# Mobility of a fin with unlike facets, and the fin turned to (100) sides

A fin of height $H$ and top width $W$ conducts along two side faces and one top face. With sheet densities $n_s$ (each side) and $n_t$ (top), and facet mobilities $\mu_s$ and $\mu_t$, its effective mobility is

$$\mu_{\rm eff}=\frac{2H\,n_s\mu_s+W\,n_t\mu_t}{2H\,n_s+W\,n_t},$$

which for $n_s=n_t$ becomes

$$\mu_{\rm eff}=\frac{2H\mu_s+W\mu_t}{2H+W}.$$

This guide derives both forms, then finds what changes when the fin is turned by $\pi/4$ in the wafer plane. At each **Predict**, write down your answer before reading on.

## 1. Premises and conventions

1. The fin has a rectangular cross-section that is uniform along its length $L$. The coordinate $z$ runs along the fin, from the contact at the higher potential to the other.
2. Mobile carriers of one type lie in three surface sheets: two sides of width $H$ and a top of width $W$. The bottom carries no channel, and the corners carry no charge beyond that of the sheets.
3. The sheets are independent: the mobility of a sheet does not depend on the carriers in the other two. The two sides are alike.
4. At zero drain voltage, the densities and mobilities are uniform within each sheet.
5. The sheets share ideal contacts. The drain voltage $V$ is small, and the current is kept to first order in $V$.
6. The state is steady, without generation or recombination, and there is no magnetic field. A driving force along the fin produces current along the fin.

The symbol $q$ is the positive elementary charge. Sheet densities count carriers per area, and mobilities are positive for electrons and holes alike. A facet mobility is the value at the actual density of that facet.

## 2. The current in one facet

Let $\varphi(z)$ be the quasi-Fermi potential of the carriers, defined by $E_F=-q\varphi$. Its gradient drives drift and diffusion together. The current per unit width of a sheet is

$$K=-q\,n\,\mu\,\frac{d\varphi}{dz}. \tag{1}$$

**Predict.** The top and the sides have different mobilities. Do they also have different driving forces $-d\varphi/dz$?

They do not. The gradient $d\varphi/dz$ is itself of first order in $V$. To first order in $K$, the product $n\mu$ can therefore be taken at zero drain voltage, where premise 4 makes it independent of $z$. In a steady state, without exchange between sheets, $K$ is also independent of $z$. Equation (1) then makes $d\varphi/dz$ constant along each sheet. The potential drop between the contacts fixes that constant:

$$-\int_0^L\frac{d\varphi}{dz}\,dz=\varphi(0)-\varphi(L)=V
\quad\Longrightarrow\quad
-\frac{d\varphi}{dz}=\frac{V}{L}. \tag{2}$$

Neither $n$ nor $\mu$ appears in (2), so the driving force is the same in all three sheets. At equal $z$ the sheets also have equal $\varphi$, so no difference of quasi-Fermi potential drives carriers from one facet to another. The assumption of no exchange is thus consistent with the solution.

A facet of width $w_i$ carries the current

$$I_i=w_iK_i=\frac{qV}{L}\,w_i n_i\mu_i. \tag{3}$$

## 3. Adding the facets

**Predict.** Should you add the currents of the three facets, or their resistances?

The sheets connect the same two contacts, so their currents add:

$$I=\frac{qV}{L}\left(H n_s\mu_s+W n_t\mu_t+H n_s\mu_s\right)
=\frac{qV}{L}\left(2H n_s\mu_s+W n_t\mu_t\right). \tag{4}$$

The number of carriers per unit length of fin is the corresponding sum without mobilities:

$$N=2H n_s+W n_t. \tag{5}$$

## 4. One number for the whole fin

The effective mobility is defined as the mobility of a single channel that holds the same $N$ carriers per length and passes the same current at the same $V$ and $L$:

$$I=\frac{qV}{L}\,N\,\mu_{\rm eff}. \tag{6}$$

**Predict.** Which quantities cancel when (4) and (6) are set equal?

The factor $qV/L$ cancels. Division by $N$ from (5) leaves

$$\boxed{\mu_{\rm eff}=\frac{2H n_s\mu_s+W n_t\mu_t}{2H n_s+W n_t}} \tag{7}$$

The weight of a facet is its length times its sheet density, which is its number of carriers per length of fin. With the side share of the charge

$$p=\frac{2H n_s}{2H n_s+W n_t}, \tag{8}$$

equation (7) reads $\mu_{\rm eff}=p\,\mu_s+(1-p)\,\mu_t$. Since $0<p<1$ for positive lengths and densities, $\mu_{\rm eff}$ lies between the two facet mobilities when these differ.

For equal sheet densities, $n_s=n_t=n$, the common factor $n$ cancels:

$$\boxed{\mu_{\rm eff}=\frac{2H\mu_s+W\mu_t}{2H+W}\equiv\mu_P} \tag{9}$$

This is the average weighted by the gated perimeter $2H+W$.

## 5. What unequal charge changes

Suppose the perimeter average $\mu_P$ is used although $n_s\neq n_t$, with $\mu_s$ and $\mu_t$ the facet values at the actual densities.

**Predict.** The sides have the lower mobility and the lower density. Does $\mu_P$ come out above or below the true $\mu_{\rm eff}$?

Let $f=2H/(2H+W)$ be the side share of the perimeter, so that $\mu_P=f\mu_s+(1-f)\mu_t$. Subtraction gives

$$\mu_{\rm eff}-\mu_P=(p-f)(\mu_s-\mu_t).$$

Over a common denominator, the difference of shares is

$$p-f=\frac{2H n_s(2H+W)-2H(2H n_s+W n_t)}{(2H n_s+W n_t)(2H+W)}.$$

The terms $4H^2n_s$ cancel in the numerator, which leaves $2HW(n_s-n_t)$. Hence

$$\mu_{\rm eff}-\mu_P=\frac{2HW\,(n_s-n_t)(\mu_s-\mu_t)}{(2H n_s+W n_t)(2H+W)}. \tag{10}$$

In the case you were asked about, both brackets are negative and their product is positive. The true value is therefore higher, and $\mu_P$ lies below it. The perimeter average gives the slow sides more weight than their carriers deserve.

## 6. A taller fin: mobility and current

**Predict.** The sides are slower than the top. If $H$ grows at fixed densities and facet mobilities, what happens to $\mu_{\rm eff}$, and what happens to $I$?

Apply the quotient rule to (7). The derivative of the numerator is $2n_s\mu_s$, and that of the denominator is $2n_s$:

$$\frac{\partial\mu_{\rm eff}}{\partial H}
=\frac{2n_s\left[\mu_s(2Hn_s+Wn_t)-(2Hn_s\mu_s+Wn_t\mu_t)\right]}{(2Hn_s+Wn_t)^2}
=\frac{2W n_s n_t(\mu_s-\mu_t)}{(2Hn_s+Wn_t)^2}. \tag{11}$$

For $\mu_s<\mu_t$ this is negative, so the effective mobility falls. Equation (4) gives for the current

$$\frac{\partial I}{\partial H}=\frac{2qV}{L}\,n_s\mu_s>0.$$

The current grows. Added height brings more carriers, although they are slower than the average of those already present.

The limits of (7) agree with this picture: $\mu_{\rm eff}\to\mu_t$ for $H\to0$, and $\mu_{\rm eff}\to\mu_s$ for $H\to\infty$.

## 7. Turning the fin

Take a cubic crystal with a (001) wafer surface. The original fin runs along $[110]$, and its side normals are $\pm[1\bar10]$. Now lay out the same fin turned by $\pi/4$ about the wafer normal $[001]$, while the crystal stays fixed.

**Predict.** Which crystal planes form the new sides?

The turn acts on vectors through

$$R=\begin{pmatrix}\tfrac1{\sqrt2}&-\tfrac1{\sqrt2}&0\\ \tfrac1{\sqrt2}&\tfrac1{\sqrt2}&0\\0&0&1\end{pmatrix}.$$

Applied to the unit vectors along the fin and along the side normal, it gives

$$R\,\frac{1}{\sqrt2}\begin{pmatrix}1\\1\\0\end{pmatrix}=\begin{pmatrix}0\\1\\0\end{pmatrix},\qquad
R\,\frac{1}{\sqrt2}\begin{pmatrix}1\\-1\\0\end{pmatrix}=\begin{pmatrix}1\\0\\0\end{pmatrix}.$$

The new fin runs along $[010]$ and has (100) sides. Its top remains (001).

### The top mobility

The current on the top now flows along $[010]$ instead of $[110]$. Add the premise that the response of the top sheet is unchanged by a quarter turn about its normal. 

**Predict.** Does the turn by $\pi/4$, which is half of that symmetry operation, change $\mu_t$?

Without a magnetic field, Onsager reciprocity makes the mobility tensor in the plane symmetric. A quarter turn transforms it as

$$\begin{pmatrix}a&b\\b&d\end{pmatrix}\;\longrightarrow\;
\begin{pmatrix}0&-1\\1&0\end{pmatrix}
\begin{pmatrix}a&b\\b&d\end{pmatrix}
\begin{pmatrix}0&1\\-1&0\end{pmatrix}
=\begin{pmatrix}d&-b\\-b&a\end{pmatrix}.$$

Invariance requires $a=d$ and $b=-b$, hence $b=0$. The tensor is $a$ times the unit matrix. For a current direction at any angle $\theta$, the mobility is

$$a\cos^2\theta+a\sin^2\theta=a.$$

At fixed top density, $\mu_t$ is therefore the same before and after the turn.

### The side mobility

**Predict.** The new fin has {100} planes on all three faces. Must $\mu_s$ equal $\mu_t$?

A quarter turn about the fin axis $[010]$ carries the side normal $[100]$ into the top normal $[001]$ and leaves the current direction unchanged. Suppose that this turn is a symmetry of the crystal's transport properties, and that side and top also agree in finish, strain, temperature, density and confining potential. The turn then maps one sheet problem onto the other, so $\mu_s=\mu_t$. Equation (7) reduces to $\mu_{\rm eff}=\mu_t$, whatever the ratio $H/W$.

If the finish differs, for example because the sides are etched and rougher, this mapping fails. Equal crystal planes then do not enforce equal mobilities, and the weighted average is still needed.

### The gain from turning

Let $\mu_s$ change to $\mu_s'$ on turning, while the dimensions, the densities and $\mu_t$ stay fixed. The charge share $p$ is then fixed too, and (7) gives

$$\mu_{\rm eff}'-\mu_{\rm eff}=p\,(\mu_s'-\mu_s). \tag{12}$$

Since $N$ is unchanged, (6) gives $I'/I=\mu_{\rm eff}'/\mu_{\rm eff}$ at equal $V$ and $L$.

## 8. Numerical illustration: the fin with (100) sides

Consider a model n-channel fin with $H=$ 40 nm, $W=$ 10 nm and $L=$ 1000 nm, at a drain voltage of 0.01 V. All mobilities and densities below are assumed parameters of the model:

| Assumed quantity | Value |
|---|---|
| top mobility, both orientations | 300 cm²/(V s) |
| side mobility, original (110) sides | 160 cm²/(V s) |
| side mobility, turned (100) sides | 250 cm²/(V s) |
| top density | 10¹³ cm⁻² |
| side density, case B | 6 × 10¹² cm⁻² |

The assumed (100) side mobility is lower than that of the top and represents a rougher etched finish. In case A the side density equals the top density. In case B it has the lower value in the table, and the model keeps the facet mobilities unchanged.

**Predict.** In going from case A to case B, the slow sides lose carriers. In which direction does $\mu_{\rm eff}$ move, and in which direction does the current move?

**Case A.** The sides contribute 80 nm to a perimeter of 90 nm, a share $f=$ 0.889. Equation (9) gives 256 cm²/(V s) for the turned fin and 176 cm²/(V s) for the original one. The current ratio is 1.46.

**Case B.** The side share of the charge from (8) is $p=$ 0.828. Equation (7) now gives the effective mobility, and (6) gives the current.

| Turned fin | Case A | Case B |
|---|---|---|
| carriers per length $N$ (cm⁻¹) | 9.00 × 10⁷ | 5.80 × 10⁷ |
| $\mu_{\rm eff}$ (cm²/(V s)) | 255.6 | 258.6 |
| current $I$ (A) | 3.69 × 10⁻⁷ | 2.40 × 10⁻⁷ |

The mobility rises by 3.07 cm²/(V s), as (10) requires, while the current falls. The remaining carriers are faster on average, but there are fewer of them.

For the original fin in case B, equation (7) gives 184 cm²/(V s). Turning it to (100) sides therefore multiplies the current by 1.40 in this model. This is less than in case A, because the improved sides now hold a smaller share of the charge.

The plot below shows $\mu_{\rm eff}$ against the fin height $H$ for both orientations and both cases, with $W=$ 10 nm and the tabulated densities and facet mobilities held fixed. All four curves start at $\mu_t$ and fall as the slower sides gain weight, much further for the original (110) sides. In each orientation case B lies above case A at any $H>0$, and the gap between the orientations is narrower in case B.

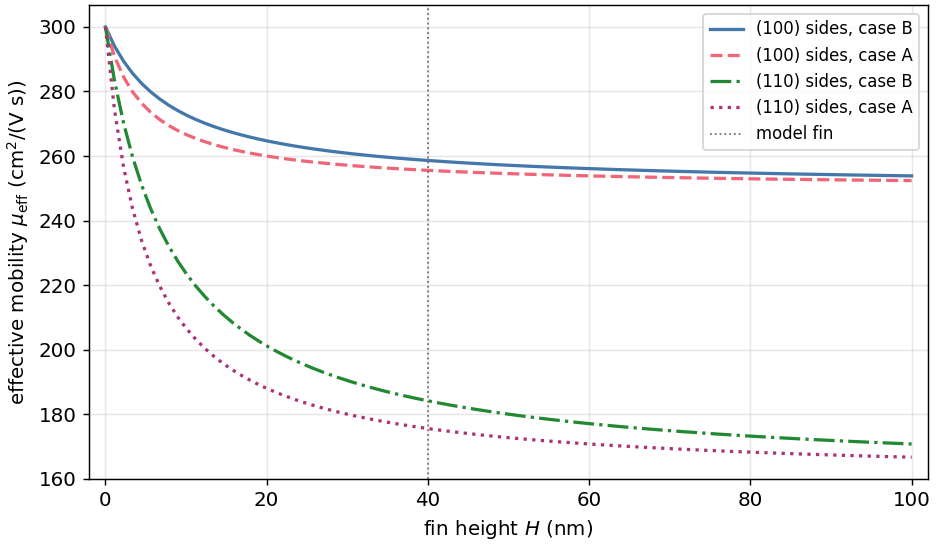

